Dear Marta,

You want to know which atom bridges your two aluminium-like chains, titanium, nickel or copper, and how stiffly it is held. Three phonon transmission values settle both questions within a harmonic model. The values treated here are made for the exercise and rounded as data are:

| Frequency $f$ (THz) | Transmission $T$ |
|---|---|
| 3.0 | 0.852 |
| 4.5 | 0.325 |
| 6.0 | 0.066 |

Each $T$ has an independent standard error of 0.005, rounding included. The lead atoms have mass $m=$ 26.98 amu, and neighbours in a lead are joined by springs of assumed stiffness $K=$ 35 N/m. The atoms move along the chain. The unknowns are the mass $M$ of the junction atom and the stiffness $\kappa$ of the two equal springs that tie it to the lead ends.

**The trace formula**

Take a finite central region between two periodic harmonic leads that don't touch each other. I use mass-weighted displacements and the time factor $e^{-i\omega t}$ with $\omega>0$. Let $D$ be the central block of the dynamical matrix, including the on-site terms of all springs that end on central atoms. Let $V_i$ be the block that couples the centre to lead $i$, and let $g_i$ be the retarded Green function of lead $i$ with the centre clamped. Eliminating the leads gives

$$G=[\omega^2 I-D-\Sigma_1-\Sigma_2]^{-1},\qquad \Sigma_i=V_i g_i V_i^\dagger,\qquad \Gamma_i=i(\Sigma_i-\Sigma_i^\dagger).$$

I keep $\omega$ away from band edges and from frequencies of bound modes.

Let $\varphi_c$ be the state of the clamped lead 1 that belongs to incoming channel $c$, normalised to $\delta(\omega^2-\omega'^2)$. If $v=d\omega/dq$ is the group velocity in cells per unit time, the incoming wave has squared amplitude $1/(4\pi\omega v)$ per cell. Its mean energy per cell is $\omega^2/2$ times that, so it carries the power

$$P_{\rm in}=\frac{\omega^2}{2}\,\frac{1}{4\pi\omega v}\,v=\frac{\omega}{8\pi}.$$

This wave drives the centre to $u=GV_1\varphi_c$. Lead 2 answers with the force $-\Sigma_2u$. Averaging force times velocity over a period, and reversing the sign, gives the power that enters lead 2:

$$P_{\rm out}=\frac{\omega}{4}\,u^\dagger\Gamma_2u.$$

Now sum $P_{\rm out}/P_{\rm in}$ over the incoming channels. Since $i(g_1-g_1^\dagger)=2\pi\sum_c\varphi_c\varphi_c^\dagger$, the sum is $\mathrm{Tr}[\Gamma_1G^\dagger\Gamma_2G]$.

To reorder the factors, subtract the inverses of $G$ and $G^\dagger$. With $\Gamma=\Gamma_1+\Gamma_2$ this yields

$$i(G-G^\dagger)=G\Gamma G^\dagger=G^\dagger\Gamma G.$$

Multiply the last equality by $\Gamma_1$ and take the trace. The terms that contain $\Gamma_1$ twice agree by cyclicity, so the terms with $\Gamma_2$ agree too:

$$\boxed{T(\omega)=\mathrm{Tr}[\Gamma_1G\Gamma_2G^\dagger]}$$

The same identity bounds $T$. Define $t=\Gamma_2^{1/2}G\Gamma_1^{1/2}$ and $R=I-i\Gamma_1^{1/2}G\Gamma_1^{1/2}$. Multiplying out gives $R^\dagger R=I-t^\dagger t$, so no eigenvalue of $t^\dagger t$ exceeds 1. The sum over channels shows that the rank of $\Gamma_1$ is at most the number $N_1$ of open channels in lead 1, and likewise for lead 2. The rank of $t$ exceeds neither, hence $T\le\min(N_1,N_2)$.

**One atom in the middle**

In your leads $\omega=\omega_m\sin(q/2)$ with $0<q<\pi$ and $\omega_m=2\sqrt{K/m}$. The band ends at $\omega_m/2\pi=$ 8.90 THz, above all three readings. Each lead has one open channel, so $T\le1$.

Let the junction atom alone be the centre. In a lead, an outgoing wave gains a factor $e^{iq}$ per atom. The equation of motion of the lead's end atom then gives, for either side,

$$M\Sigma=\frac{\kappa^2}{K(1-e^{-iq})-\kappa}.$$

With the abbreviations

$$\mu=\frac{M}{m},\qquad \eta=2\,\frac{K}{\kappa}-1,\qquad x=\frac{\omega^2}{\omega_m^2},\qquad c=\cot\frac q2=\sqrt{\frac{1-x}{x}},$$

the spring and the lead behind it act as one complex stiffness,

$$\kappa+M\Sigma=\frac{2}{\eta+ic}\,K.$$

Hence $M\Gamma_1=M\Gamma_2=m\omega_m^2c/(\eta^2+c^2)$. The inverse Green function is

$$MG^{-1}=m\omega_m^2\left[\mu x-\frac{1}{\eta+ic}\right].$$

Here $\Gamma_i$ and $G$ are numbers, and the trace formula becomes

$$T=\frac{c^2}{(\eta^2+c^2)\left[(\mu x\eta-1)^2+\mu^2x^2c^2\right]}.$$

Inverting and subtracting 1 leaves a perfect square:

$$\frac1T-1=\frac{[\mu x(\eta^2+c^2)-\eta]^2}{c^2}.$$

Since $xc^2=1-x$, the bracket is linear in $x$. Each reading can therefore be turned into a point on a straight line:

$$Y\equiv\pm\sqrt{\left(\frac1T-1\right)\frac{1-x}{x}}=a+bx,\qquad a=\mu-\eta,\qquad b=\mu(\eta^2-1).$$

The bound $T\le1$ makes $Y$ real.

**From readings to a line**

Differentiating $Y$ with respect to $T$ gives, to first order, the standard error

$$\sigma_j=\frac{|Y_j|\,\sigma_T}{2T_j(1-T_j)}.$$

With the positive root for every reading, your data become:

| $f$ (THz) | $x_j$ | $Y_j$ | $\sigma_j$ |
|---|---|---|---|
| 3.0 | 0.114 | 1.16 | 0.023 |
| 4.5 | 0.256 | 2.46 | 0.028 |
| 6.0 | 0.455 | 4.12 | 0.17 |

The data don't show the signs, but three points can test them. Put $\lambda=(x_2-x_1)/(x_3-x_1)$. The combination $Q=Y_2-(1-\lambda)Y_1-\lambda Y_3$ vanishes on every straight line, so the least $\chi^2$ of a line fit is

$$\chi^2=\frac{Q^2}{\sigma_2^2+(1-\lambda)^2\sigma_1^2+\lambda^2\sigma_3^2}.$$

Equal signs give $\chi^2=$ 0.68. Reversing the first, second or third sign alone gives 347, 4050 or 2100. Up to a common sign these are all the patterns, and I keep the equal signs.

With weights $w_j=1/\sigma_j^2$, sums $S_n=\sum_jw_jx_j^n$ and $\Delta=S_0S_2-S_1^2$, least squares gives

$$a=\sum_jA_jY_j,\quad A_j=\frac{w_j(S_2-S_1x_j)}{\Delta},\qquad b=\sum_jB_jY_j,\quad B_j=\frac{w_j(S_0x_j-S_1)}{\Delta}.$$

The line has intercept $a=$ 0.141 and slope $b=$ 9.02.

**From the line to the junction**

Substituting $\mu=a+\eta$ into the slope gives a cubic for $\eta$:

$$(\eta+a)(\eta^2-1)=b.$$

It has a root $\eta=$ 2.20, with $\mu=$ 2.34. Could another junction produce the same line? Dividing out this root leaves, for any other root $\eta'$,

$$\eta'^2+\mu\eta'+\mu\eta-1=0.$$

Its discriminant is $\mu^2-4(\mu\eta-1)=$ −11.2. This is negative, so the cubic has no second real root. Reversing the common sign of the $Y_j$ turns the solution $(\mu,\eta)$ into $(-\mu,-\eta)$, which has a negative mass. The fitted line thus belongs to one junction, with

$$M=\mu m,\qquad \kappa=\frac{2}{1+\eta}\,K.$$

**How the errors travel**

I hold $m$, $K$, the frequencies and the fit weights fixed, and keep first-order errors in $T$. Differentiating $a=\mu-\eta$ and $b=\mu(\eta^2-1)$, then solving for the two changes, gives

$$\delta\mu=\frac{2\mu\eta\,\delta a+\delta b}{J},\qquad \delta\eta=\frac{\delta b-(\eta^2-1)\,\delta a}{J},\qquad J=\eta^2-1+2\mu\eta.$$

The errors of $a$ and $b$ come from the same three readings and are correlated. It is therefore safest to go back to the readings themselves:

$$\delta\mu=\sum_j\ell_j\,\delta Y_j,\quad \ell_j=\frac{2\mu\eta A_j+B_j}{J},\qquad \delta\eta=\sum_jn_j\,\delta Y_j,\quad n_j=\frac{B_j-(\eta^2-1)A_j}{J}.$$

The $\delta Y_j$ are independent, so their contributions add in squares:

$$\sigma_M=m\Big(\sum_j\ell_j^2\sigma_j^2\Big)^{1/2},\qquad \sigma_\kappa=\frac{\kappa}{1+\eta}\Big(\sum_jn_j^2\sigma_j^2\Big)^{1/2}.$$

The numbers are

$$M=(63.2\pm0.5)\ \text{amu},\qquad \kappa=(21.9\pm0.2)\ \text{N/m}.$$

The two errors are linked. Because $\kappa$ falls as $\eta$ rises, the correlation coefficient of $M$ and $\kappa$ is

$$-\frac{\sum_j\ell_jn_j\sigma_j^2}{\big(\sum_j\ell_j^2\sigma_j^2\,\sum_jn_j^2\sigma_j^2\big)^{1/2}}=0.83.$$

An error that makes the atom look too heavy thus tends to make its springs look too stiff.

The readings don't share the blame equally. The one at 3.0 THz supplies 95 percent of the variance of $M$, the largest part of the three.

Put back into the transmission formula, the fitted junction gives $T=$ 0.851, 0.327 and 0.0624 at your three frequencies.

**Which atom?**

Compare the inferred mass with your three candidates:

| Atom | Mass (amu) | Distance from $M$ in units of $\sigma_M$ |
|---|---|---|
| Ti | 47.87 | 31 |
| Ni | 58.69 | 9.1 |
| Cu | 63.55 | 0.65 |

Copper lies within two standard errors, while titanium and nickel lie more than five away. Under the stated premises, with $K$ at its assumed value, your junction atom is copper, and each of its springs has 62 percent of the stiffness of a lead spring.

How clearly do your readings tell the three atoms apart? The plot shows $T$ against $f$ for a titanium, nickel or copper atom in the junction, with $\kappa$ held at the fitted 21.9 N/m, $K$ at 35 N/m and $m$ at 26.98 amu. Your three readings lie close to the copper curve, while the nickel curve passes above them and the titanium curve higher still.

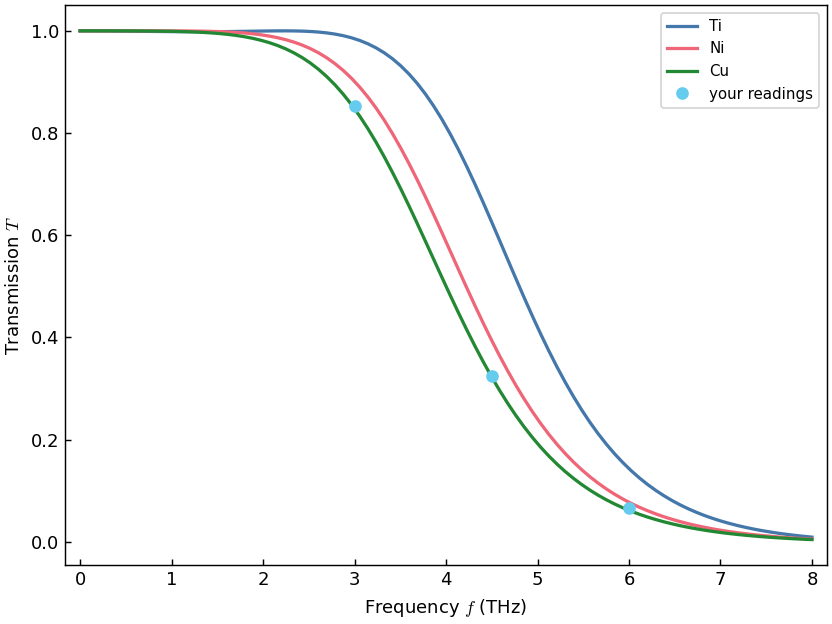

Yours,
Henrik